# Current and saturation of a stacked nanosheet transistor with a square-root velocity law

Dear colleague,

Your drain sweep gives a current $I$ for each drain voltage $V_D$. The five problems below turn a velocity law into an equation for that current, find the voltage at which it saturates, and evaluate both for a stack of nanosheets.

**Premises and conventions.** The channel is n-type and runs from the source at $x=0$ to the drain at $x=L$. The channel potential $V(x)$ rises from $0$ to $V_D>0$. I write $E=dV/dx>0$ for the magnitude of the field along the channel and count $I$ as positive from drain to source. The mobile charge per gated area has magnitude
$$Q=C\,(V_{ov}-V),$$
where $C$ is the gate capacitance per area and $V_{ov}>0$ is the gate voltage above threshold, measured from the source. The electrons move by drift, with speed
$$v=\frac{\mu E}{\sqrt{1+(E/E_c)^2}} .$$
Diffusion and series resistance are left out, and $\mu$, $E_c$, $C$ and the gated width $W$ do not vary along the channel. For $E\to\infty$ the speed tends to $v_{sat}=\mu E_c$. In steady state without generation or recombination, $I=WQv$ has the same value at each $x$.

## Problem 1: the field that carries a given current

Define the voltage $a=I/(WCv_{sat})$ and the ratio $u=(V_{ov}-V)/a$. Express $E$ through $u$.

**Solution.** Divide $I=WQv$ by $WCv_{sat}$ and write $e=E/E_c$:
$$a=(V_{ov}-V)\,\frac{e}{\sqrt{1+e^2}},\qquad\text{so}\qquad \frac1u=\frac{e}{\sqrt{1+e^2}} .$$
The right side is below 1 for finite $e$, so a finite field requires $u>1$. Squaring gives $1+e^2=u^2e^2$, and the positive root is
$$E=\frac{E_c}{\sqrt{u^2-1}} .$$
The ratio $1/u$ is also $v/v_{sat}$. As $V$ rises towards the drain, $u$ falls, and both speed and field increase.

## Problem 2: the implicit current equation

Integrate the field along the channel to connect $I$ with $V_D$. Check the result in the limit $E_c\to\infty$ at fixed $\mu$, with $0<V_D<V_{ov}$.

**Solution.** From $V=V_{ov}-au$ follows $dV=-a\,du$. With the field of Problem 1,
$$E_c\,dx=-a\sqrt{u^2-1}\,du .$$
The end values are $u_s=V_{ov}/a$ at the source and $u_d=(V_{ov}-V_D)/a$ at the drain. Define
$$\Phi(u)=\int_1^u\sqrt{t^2-1}\,dt .$$
The substitution $t=\cosh\theta$ turns the integrand into $\sinh^2\theta$, whose antiderivative is $\tfrac12(\sinh\theta\cosh\theta-\theta)$. Hence
$$\Phi(u)=\tfrac12\left[u\sqrt{u^2-1}-\operatorname{arccosh}u\right],$$
and integration from source to drain gives
$$\boxed{E_cL=a\,[\Phi(u_s)-\Phi(u_d)]},\qquad u_s>u_d\ge1 .$$
The unknown current sits in $a$, both as the prefactor and inside $u_s$ and $u_d$.

For the check, write the right side as
$$a\,[\Phi(u_s)-\Phi(u_d)]=\int_{V_{ov}-V_D}^{V_{ov}}\sqrt{\frac{q^2}{a^2}-1}\;dq .$$
At fixed voltages this decreases as $a$ grows, so $E_c\to\infty$ forces $a\to0$, and $u_s$ and $u_d$ both grow without bound. For large $u$, $\Phi(u)=u^2/2+O(\ln u)$. Multiplying the boxed equation by $a$ then gives
$$aE_cL\to\tfrac12\left[V_{ov}^2-(V_{ov}-V_D)^2\right]=V_{ov}V_D-\tfrac12V_D^2 .$$
With $I=WC\mu E_c\,a$ this becomes
$$I\to\frac{W\mu C}{L}\left(V_{ov}V_D-\tfrac12V_D^2\right),$$
which is the current for the linear law $v=\mu E$.

## Problem 3: where the current stops rising

Find the slope $dI/dV_D$ and the condition under which it vanishes.

**Solution.** Let $F(a,V_D)=a\,[\Phi(u_s)-\Phi(u_d)]$. Since $\Phi'(u)=\sqrt{u^2-1}$ and $\partial u_d/\partial V_D=-1/a$,
$$\frac{\partial F}{\partial V_D}=\sqrt{u_d^2-1} .$$
For the other derivative, $\partial u/\partial a=-u/a$ at both ends, so
$$\frac{\partial F}{\partial a}=\left[\Phi(u)-u\sqrt{u^2-1}\right]_{u_d}^{u_s}=-G,$$
$$G=\tfrac12\left[u\sqrt{u^2-1}+\operatorname{arccosh}u\right]_{u_d}^{u_s} .$$
The function in the last bracket increases with $u$, so $G>0$. Along a drain sweep $F$ keeps the value $E_cL$, and therefore
$$\frac{dI}{dV_D}=WCv_{sat}\,\frac{da}{dV_D}=WCv_{sat}\,\frac{\sqrt{u_d^2-1}}{G} .$$
The slope is positive for $u_d>1$ and zero at $u_d=1$. This is the saturation point. There
$$V_{D,sat}=V_{ov}-a_{sat},\qquad v(L)=v_{sat},\qquad Q(L)=Ca_{sat}.$$
The drain end thus keeps a nonzero charge, which carries the current at the speed $v_{sat}$.

## Problem 4: the saturation point and its drain edge

Reduce saturation to one equation for one unknown, show that it has one solution, and find upper bounds on the current. Then determine how the field behaves near the drain.

**Solution.** Set $u_d=1$, where $\Phi=0$, and insert $a=V_{ov}/u_s$:
$$\lambda\equiv\frac{E_cL}{V_{ov}}=g(u_s),\qquad g(u)=\frac{\Phi(u)}{u}=\frac12\left[\sqrt{u^2-1}-\frac{\operatorname{arccosh}u}{u}\right].$$
The derivative
$$g'(u)=\frac12\left[\frac{\sqrt{u^2-1}}{u}+\frac{\operatorname{arccosh}u}{u^2}\right]$$
is positive for $u>1$. Since $g(1)=0$ and $g$ grows without bound, each $\lambda>0$ fixes one $u_s>1$. Then
$$I_{sat}=\frac{WCv_{sat}V_{ov}}{u_s},\qquad V_{D,sat}=V_{ov}\left(1-\frac1{u_s}\right).$$

The same function sets the range of the current equation. At fixed $V_D<V_{ov}$, $F$ falls from infinity at $a\to0$ to $V_{ov}\,g\big(V_{ov}/(V_{ov}-V_D)\big)$ at the largest allowed value, $a=V_{ov}-V_D$. A solution exists when this last value does not exceed $E_cL$, which means $V_D\le V_{D,sat}$.

Two bounds follow. From $u_s>1$,
$$I_{sat}<WCv_{sat}V_{ov} .$$
From $g(u)<u/2$ follows $\lambda<V_{ov}/(2a_{sat})$, and hence
$$I_{sat}<\frac{W\mu C V_{ov}^2}{2L} .$$

Near the drain, let $s=L-x$ and $u=1+\delta$. Integrating from the drain gives $E_cs=a_{sat}\Phi(1+\delta)$. For small $\delta$ the integrand of $\Phi$ is $\sqrt{2\delta}$ to leading order, so
$$E_cs\simeq\frac{2\sqrt2}{3}\,a_{sat}\,\delta^{3/2},\qquad E\simeq\frac{E_c}{\sqrt{2\delta}}\simeq E_c\left(\frac{a_{sat}}{3E_cs}\right)^{1/3}.$$
The field diverges as $s^{-1/3}$. Its integral over $s$ converges, so the voltage stays finite at the drain.

## Problem 5: a stacked nanosheet transistor at saturation

A model transistor has 3 identical sheets in parallel, each 30 nm wide and 5 nm thick, with the gate around the full perimeter. The channel length is 20 nm and $V_{ov}$ is 0.5 V. The assumed transport parameters are a mobility $\mu$ of 200 cm²/(V s) and a saturation speed $v_{sat}$ of 10⁷ cm/s. The gate insulator has an assumed relative permittivity $\kappa$ of 4 and an assumed thickness $t_{ox}$ of 1 nm. The planar capacitance $C=\kappa\varepsilon_0/t_{ox}$ is assumed on all faces, and corner effects are left out.

Find the saturation voltage and current. Then find the place where half of $V_{D,sat}$ has dropped, the current at $V_D=V_{D,sat}/2$, and the effect of doubling $L$.

**Solution.** The sheets share source, drain and gate voltages, so their currents add. For $n$ sheets of width $w$ and thickness $t$ the total gated width is
$$W=2n(w+t),$$
which is 210 nm. The critical field $E_c=v_{sat}/\mu$ is 50000 V/cm, and $E_cL$ is 0.100 V. This gives $\lambda$ = 0.200.

The root of $g(u_s)=\lambda$ is $u_s$ = 1.434. The results of Problem 4 then give:

| Quantity at saturation | Value |
|---|---|
| $a_{sat}=V_{ov}/u_s$ | 0.349 V |
| $V_{D,sat}$ | 0.151 V |
| $I_{sat}$, whole stack | 0.259 mA |
| $I_{sat}/n$, one sheet | 0.0864 mA |
| $v(0)/v_{sat}=1/u_s$ | 0.697 |

The current is 69.7 percent of the velocity bound $WCv_{sat}V_{ov}$ and 27.9 percent of the mobility bound $W\mu CV_{ov}^2/(2L)$.

**Where the voltage drops.** Integration from the source to a point with ratio $u$ gives, at saturation,
$$\frac xL=1-\frac{\Phi(u)}{\Phi(u_s)} .$$
Half of $V_{D,sat}$ has dropped where $u=(V_{ov}-V_{D,sat}/2)/a_{sat}$. This point lies 13.1 nm from the source. The second half of the voltage drops over the remaining 6.87 nm, a shorter stretch because the field rises towards the drain.

**Below saturation.** At $V_D=V_{D,sat}/2$, which is 0.0757 V, the boxed equation of Problem 2 has the root $a$ = 0.279 V. The current is 0.207 mA, or 80.0 percent of $I_{sat}$.

**Doubling the channel length.** At fixed $V_{ov}$ this doubles $\lambda$. The new root is $u_s$ = 1.772, and $I_{sat}$ changes by the factor 0.810. The current therefore falls by less than the factor 2 that the mobility bound would suggest.

The saturation current approaches the velocity bound in short channels and the mobility bound in long ones, and it stays below both. The curves show the current of the whole stack against $L$, with $V_{ov}$ held at 0.5 V and the sheet dimensions, gate insulator and transport parameters as above. At the marked length of 20 nm the full curve is still bending between the two limits, so its fall with $L$ is weaker than that of the mobility bound.

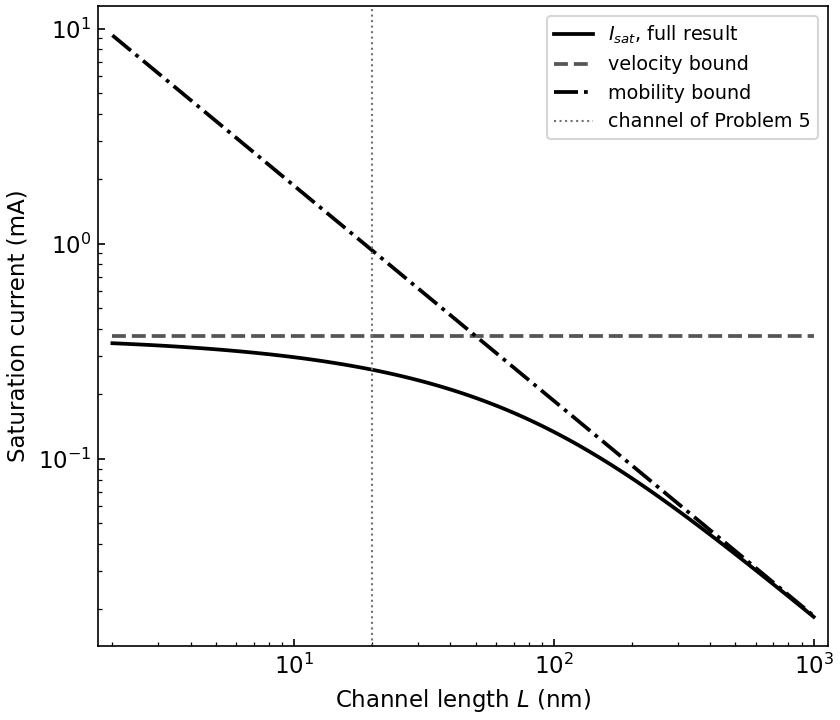

**Adding sheets.** The number of sheets enters through $W$, and $W$ does not appear in $\lambda$. Identical added sheets therefore raise $I_{sat}$ in proportion to their number and leave $V_{D,sat}$ unchanged. For your drain sweeps, this model predicts that curves from stacks with different sheet counts coincide once each current is divided by $n$.